# The Ioffe–Larkin composition rule

## Problem

Electrons of charge $q=-e$ move on a square lattice of spacing $\ell$. Double occupancy is excluded, and the Hamiltonian is

$$H=-t\sum_{\langle ij\rangle,\sigma}\left(c^\dagger_{i\sigma}c_{j\sigma}+\text{h.c.}\right)+J_{\rm ex}\sum_{\langle ij\rangle}\left(\mathbf S_i\cdot\mathbf S_j-\tfrac14 n_in_j\right).$$

Represent the electron by a fermion $f$, which carries the spin, and a boson $b$, which marks an empty site:

$$c_{i\sigma}=b_i^\dagger f_{i\sigma},\qquad n_{f,i}+n_{b,i}=1. \tag{1}$$

**(a)** By integrating out the internal gauge field, express the electromagnetic kernel, resistivity, superfluid stiffness, compressibility and heat conductivity through those of the two species.

**(b)** Derive the same results without introducing a gauge field.

**(c)** State what each route assumes.

**(d)** Find the superfluid stiffness of a model underdoped cuprate as a function of hole doping.

## Conventions

Densities and currents refer to one layer, the index $\nu=f,b$ labels the species, and fields vary as $e^{-i\omega t}$. The operator $c$ removes a fermion and creates a boson, so the electric charges must obey $q_f-q_b=q$. With an arbitrary real number $\eta$ and particle currents $j_\nu$, the charges and the electric current are

$$q_f=\eta q,\qquad q_b=(\eta-1)q,\qquad J=q_fj_f+q_bj_b. \tag{2}$$

We consider a vector potential $A$ along one lattice axis. It is either uniform at nonzero frequency or transverse, with wave vector $k$ along the other axis. The state is taken to have reflection and time-reversal symmetry, so these modes do not mix with the density and each kernel is a scalar.

Let $A_\nu$ be the vector potential acting on species $\nu$, with the charge absorbed, so that the force per particle is $X_\nu=i\omega A_\nu$. The kernels are defined by

$$j_\nu=-K_\nu A_\nu,\qquad J=-q^2KA. \tag{3}$$

Since $E=i\omega A$, the resistivity is $\rho=-i\omega/(q^2K)$. We define $\rho_\nu=-i\omega/(q^2K_\nu)$ with the full electron charge for both species. The superfluid stiffness $D$ is the limit $k\to0$ of the static transverse kernel, and likewise $D_\nu$. The compressibilities are $\chi=\partial n/\partial\mu$ and $\chi_\nu=\partial n_\nu/\partial\mu_\nu$.

For steady transport in the normal state, each species obeys linear laws with Onsager reciprocity:

$$j_\nu=g_\nu X_\nu-\alpha_\nu\nabla T,\qquad h_\nu=T\alpha_\nu X_\nu-\bar\kappa_\nu\nabla T. \tag{4}$$

Here $h_\nu$ is the heat current, and $X_\nu$ and $E$ include the gradients of the chemical potentials. The heat conductivity at zero force is $\bar\kappa_\nu$. Setting $j_\nu=0$ gives the heat conductivity at zero current, $\kappa_\nu=\bar\kappa_\nu-T\alpha_\nu^2/g_\nu$.

## (a) First derivation: Gaussian integral over the gauge field

**Step 1. The gauge field.** The representation (1) is unchanged when $f_{i\sigma}$ and $b_i$ are multiplied by the same phase $e^{i\theta_i}$. Both species therefore carry the same internal charge.

A Hubbard–Stratonovich transformation replaces the quartic terms by bond fields that multiply $f^\dagger_{i\sigma}f_{j\sigma}$ and $b_i^\dagger b_j$, together with a fermion pair field. We freeze these at a uniform saddle point, except for the phase common to the two hopping fields on a bond, written $\mathbf a\cdot(\mathbf r_i-\mathbf r_j)/\hbar$. This phase cancels from the decoupling terms, each of which is a bond field times a conjugate bond field. The action thus has no term in $a$ alone, and the species feel

$$A_f=a+\eta qA,\qquad A_b=a+(\eta-1)qA. \tag{5}$$

**Step 2. Integrate out the matter fields.** At fixed $a$ the species are independent, so their effective actions add. Take one real mode at a Matsubara frequency, and absorb the factor of area over $k_BT$ into the squared amplitudes. To second order its weight is $e^{-S}$, with

$$S=\tfrac12K_fA_f^2+\tfrac12K_bA_b^2. \tag{6}$$

The currents $j_\nu=-\partial S/\partial A_\nu$ reproduce (3).

**Step 3. Complete the square.** Inserting (5) into (6) gives

$$S=\tfrac12(K_f+K_b)(a-\bar a)^2+\tfrac12\frac{K_fK_b}{K_f+K_b}\,q^2A^2,\qquad \bar a=\left(\frac{K_b}{K_f+K_b}-\eta\right)qA. \tag{7}$$

**Step 4. Integrate over $a$.** For $K_f+K_b>0$,

$$\int_{-\infty}^{\infty}da\,e^{-S}=\sqrt{\frac{2\pi}{K_f+K_b}}\;\exp\left(-\tfrac12\frac{K_fK_b}{K_f+K_b}\,q^2A^2\right).$$

The prefactor does not contain $A$. Differentiating the logarithm with respect to $A$ gives $J=-q^2KA$, with

$$\boxed{K=\frac{K_fK_b}{K_f+K_b}} \tag{8}$$

The number $\eta$ has dropped out, because a change of $\eta$ is a shift of the integration variable $a$.

The sum of the currents is $j_f+j_b=-\partial S/\partial a=-(K_f+K_b)(a-\bar a)$, whose average vanishes. At $a=\bar a$ the fields and currents are

$$A_f=\frac{K_b}{K_f+K_b}\,qA,\qquad A_b=-\frac{K_f}{K_f+K_b}\,qA,\qquad j_f=-j_b=-KqA.$$

**Step 5. Resistivity and stiffness.** Equation (8) is algebraic, so it keeps its form on continuation to real frequency. Write it as $1/K=1/K_f+1/K_b$. Multiplying by $-i\omega/q^2$, or taking the static transverse limit, gives

$$\rho=\rho_f+\rho_b,\qquad \frac1D=\frac1{D_f}+\frac1{D_b}. \tag{9}$$

**Step 6. Compressibility.** The constraint in (1) is imposed by integrating over a real multiplier $a_0$, which enters as a potential energy $ia_0$ for both species. Measure it from its saddle-point value and apply a static scalar potential $\phi$ of long wavelength. Then

$$S=-\tfrac12\chi_f\,(ia_0+\eta q\phi)^2-\tfrac12\chi_b\,\bigl(ia_0+(\eta-1)q\phi\bigr)^2.$$

The coefficient of $a_0^2$ is $(\chi_f+\chi_b)/2$, so the integral converges for $\chi_f+\chi_b>0$. Complete the square as in (7), with $K_\nu\to-\chi_\nu$, and shift the contour of the entire integrand. The remaining action is $-\tfrac12\chi q^2\phi^2$, with

$$\frac1\chi=\frac1{\chi_f}+\frac1{\chi_b}. \tag{10}$$

**Step 7. Heat conduction.** With the internal electric field $\varepsilon$, the forces in (4) are $X_f=\varepsilon+\eta qE$ and $X_b=\varepsilon+(\eta-1)qE$. The field $\varepsilon$ takes the value that makes $j_f+j_b=0$. At $E=0$ this value is

$$\varepsilon=\frac{\alpha_f+\alpha_b}{g_f+g_b}\,\nabla T.$$

The total heat current is then $h_f+h_b=-\bar\kappa\nabla T$, with

$$\bar\kappa=\bar\kappa_f+\bar\kappa_b-T\,\frac{(\alpha_f+\alpha_b)^2}{g_f+g_b}. \tag{11}$$

In an open circuit, $J=0$ and $j_f+j_b=0$ together force $j_f=j_b=0$. Each species then conducts heat at zero current, and

$$\kappa=\kappa_f+\kappa_b. \tag{12}$$

The zero-current heat conductivities add in parallel. The zero-field ones add up to the thermoelectric term in (11).

## (b) Second derivation: constrained motion and virtual work

This route works in real time and takes the currents and densities as its variables.

**Step 1. An operator identity.** By (1), the hopping term on a bond is

$$H_{ij}=-t\,(\Gamma+\Gamma^\dagger),\qquad \Gamma=\sum_\sigma f^\dagger_{i\sigma}f_{j\sigma}\,b_j^\dagger b_i.$$

The operator $\Gamma$ adds a fermion to site $i$ and removes a boson from it, so $[n_{f,i},\Gamma]=\Gamma$ and $[n_{b,i},\Gamma]=-\Gamma$. By the Heisenberg equation, the particle current into site $i$ along this bond is $I_\nu=(i/\hbar)[H_{ij},n_{\nu,i}]$. Hence

$$I_f=\frac{it}{\hbar}\,(\Gamma-\Gamma^\dagger)=-I_b. \tag{13}$$

The exchange term commutes with every $n_{\nu,i}$ and carries no particle current. An external vector potential multiplies $\Gamma$ by a phase, which leaves the commutators unchanged. We may therefore write $j_f=-j_b=j$, and (2) becomes

$$J=(q_f-q_b)\,j=qj$$

for every $\eta$.

**Step 2. Virtual work.** By (3), the force per particle needed to sustain the current $j_\nu$ is $X_\nu=Z_\nu j_\nu$, where $Z_\nu=-i\omega/K_\nu$. It is supplied by the electric force $q_\nu E$ and by a force of constraint.

Introduce displacement fields $\xi_\nu$ with $\dot\xi_\nu=j_\nu$. By (13), the allowed virtual displacements obey $\delta\xi_b=-\delta\xi_f$. We take the constraint to be ideal, meaning that its forces do no work on such displacements. D'Alembert's principle then reads

$$(q_fE-X_f)\,\delta\xi_f+(q_bE-X_b)\,\delta\xi_b=0.$$

Since $\delta\xi_f$ is arbitrary,

$$X_f-X_b=qE. \tag{14}$$

Inserting $X_f=Z_fj$ and $X_b=-Z_bj$ gives $qE=(Z_f+Z_b)j$. Therefore

$$\rho=\frac EJ=\frac{Z_f+Z_b}{q^2}=\rho_f+\rho_b.$$

Division by $-i\omega/q^2$ yields $1/K=1/K_f+1/K_b$, which is (8).

**Step 3. Stiffness from the stored energy.** Switch on a transverse field slowly, starting from rest. A superfluid species obeys $X_\nu=(dj_\nu/dt)/D_\nu$, so the work stored per unit area is $\int X_\nu j_\nu\,dt=j_\nu^2/(2D_\nu)$. With the constraint, the total is

$$U=\frac{j^2}{2}\left(\frac1{D_f}+\frac1{D_b}\right). \tag{15}$$

The field supplies the power $dU/dt=JE=-qj\,\partial_tA$. Cancelling $j$ and integrating over time gives $(1/D_f+1/D_b)\,j=-qA$. Comparison with $J=-q^2DA$ gives the stiffness rule in (9).

**Step 4. Compressibility from the free energy.** By (1), an electron density $n$ means $n_f=n$ and $n_b=\ell^{-2}-n$. For additive free energies per unit area,

$$F(n)=F_f(n)+F_b(\ell^{-2}-n).$$

One derivative gives $\mu=\mu_f-\mu_b$. The second derivative brings another minus sign from the boson argument:

$$\frac{\partial\mu}{\partial n}=\frac{\partial\mu_f}{\partial n_f}+\frac{\partial\mu_b}{\partial n_b}.$$

This is (10).

**Step 5. Heat conduction.** Solve (4) for the forces, with $r_\nu=1/g_\nu$ and the entropy carried per particle $s_\nu=\alpha_\nu/g_\nu$:

$$X_\nu=r_\nu j_\nu+s_\nu\nabla T,\qquad h_\nu=Ts_\nu j_\nu-\kappa_\nu\nabla T.$$

The forces subtract according to (14), while the heat currents add:

$$qE=(r_f+r_b)\,j+(s_f-s_b)\nabla T,$$

$$h=T(s_f-s_b)\,j-(\kappa_f+\kappa_b)\nabla T.$$

At $j=0$ these give (12) and the thermopower $(s_f-s_b)/q$. At $E=0$, eliminating $j$ gives

$$\bar\kappa=\kappa_f+\kappa_b+T\,\frac{(s_f-s_b)^2}{r_f+r_b}.$$

Now insert $\kappa_\nu=\bar\kappa_\nu-Ts_\nu^2/r_\nu$ and use

$$\frac{s_f^2}{r_f}+\frac{s_b^2}{r_b}-\frac{(s_f-s_b)^2}{r_f+r_b}=\frac{(\alpha_f+\alpha_b)^2}{g_f+g_b}.$$

The result is (11).

## (c) What each route assumes

**Both routes** assume the constraint (1), linear response and the symmetries stated in the conventions. They take $A$, $\phi$ and $E$ to be the total macroscopic fields in the layer. They also take the heat current to be $h_f+h_b$, with no further carrier.

**The first route** assumes in addition:

1. A uniform saddle point exists, and all bond fields other than the common phase stay frozen at it.
2. The action is cut off at second order in $a$ and $a_0$, so different modes do not interact.
3. The phase $a$ is integrated over the whole real line, so its periodicity on the lattice is dropped.
4. The sums $K_f+K_b$, at Matsubara frequencies, and $\chi_f+\chi_b$ are positive.

Under these premises the species kernels are those of the saddle point, and $j_f+j_b=0$ follows for the averages.

**The second route** needs no saddle point, and it obtains $j_f+j_b=0$ as the operator identity (13). It assumes instead:

1. Each species has its own constitutive law, in which the current of the other does not appear.
2. The stored energies and the free energies of the species add.
3. The constraint is ideal.

The species kernels are inputs to this route. Additivity is a premise separate from the constraint: an extra energy $w\,j_fj_b$ in (15) would respect (13) but give $1/D=1/D_f+1/D_b-2w$.

The two routes are linked by the force of constraint. In the second route it equals

$$Z_fj-q_fE=\left(\frac{K_b}{K_f+K_b}-\eta\right)qE=i\omega\bar a,$$

which is the internal electric field of the first route. This force depends on $\eta$, whereas the total forces $X_\nu$ and the currents do not.

## (d) Superfluid stiffness of a model underdoped cuprate

Consider a stack of layers with an assumed spacing $d$ = 0.6 nm and $x$ holes per site. All parameters here are assumed, so the results belong to the model and are not values for YBa$_2$Cu$_3$O$_{6+y}$.

By (1) there are $x$ bosons per site. Take them all to be condensed, at the temperatures considered, at the bottom of a nearest-neighbour band with an assumed hopping $t_b$ = 100 meV. Their energy per unit area is

$$-\frac{2t_bx}{\ell^2}\left[1+\cos\frac{A_b\ell}{\hbar}\right].$$

Its second derivative at $A_b=0$ gives $\hbar^2D_b=2t_bx$.

Take the fermions to be paired, with the assumed law $\hbar^2D_f=W-\gamma k_BT$ for $\gamma k_BT<W$. The assumed values $W$ = 60 meV and $\gamma$ = 2 are independent of $x$. Equation (9) gives

$$\hbar^2D=\frac{2t_bx\,(W-\gamma k_BT)}{2t_bx+W-\gamma k_BT},\qquad -\frac{\hbar^2}{k_B}\frac{\partial D}{\partial T}\bigg|_{T=0}=\gamma\left(\frac{2t_bx}{2t_bx+W}\right)^2. \tag{16}$$

The current per unit cross-section of the stack is $-e^2DA/d$, so $D/d$ is the superfluid density divided by the carrier mass. Ampère's law turns this into the London equation, with penetration depth $\lambda_L$ given by $\lambda_L^{-2}=\mu_0e^2D/d$. At $T=0$ the model gives:

| $x$ | $\hbar^2D_b$ (meV) | $\hbar^2D$ (meV) | $\lambda_L$ (nm) | $-(\hbar^2/k_B)\,\partial D/\partial T$ |
|---|---|---|---|---|
| 0.05 | 10 | 8.57 | 388 | 0.0408 |
| 0.1 | 20 | 15 | 293 | 0.125 |
| 0.15 | 30 | 20 | 254 | 0.222 |

By (9), $D$ is smaller than either $D_f$ or $D_b$ when both are positive, and it vanishes when either vanishes. In this model, superflow thus requires both the boson condensate and the fermion stiffness.

For $2t_bx\ll W$, expanding (16) at $T=0$ gives

$$\hbar^2D=2t_bx\left(1-\frac{2t_bx}{W}+\dots\right).$$

As the Mott insulator at $x=0$ is approached, the model's superfluid density vanishes in proportion to the hole number $x$, although the electron number $1-x$ per site tends to one. Its initial temperature slope vanishes as $x^2$.

The composition of the two stiffnesses in (16) is plotted against $x$ at $T=0$, with $t_b$ = 100 meV and $W$ = 60 meV. Near the Mott insulator, $D$ follows the boson line $\hbar^2D_b=2t_bx$ and lies far below the constant fermion stiffness. With more holes the fermion term in (9) gains weight and $D$ bends below that line, reaching 0.67 of $D_b$ at $x$ = 0.15.

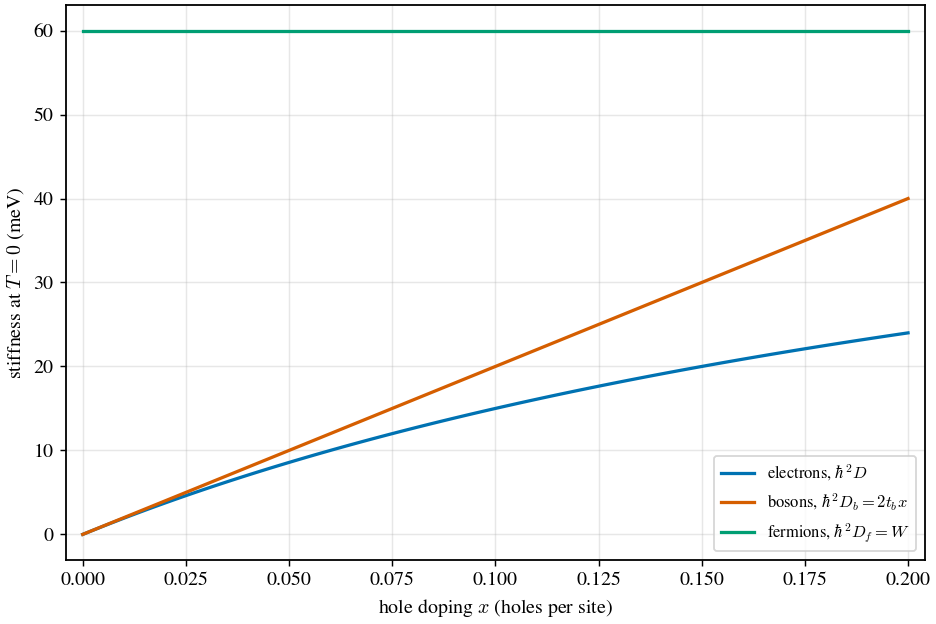

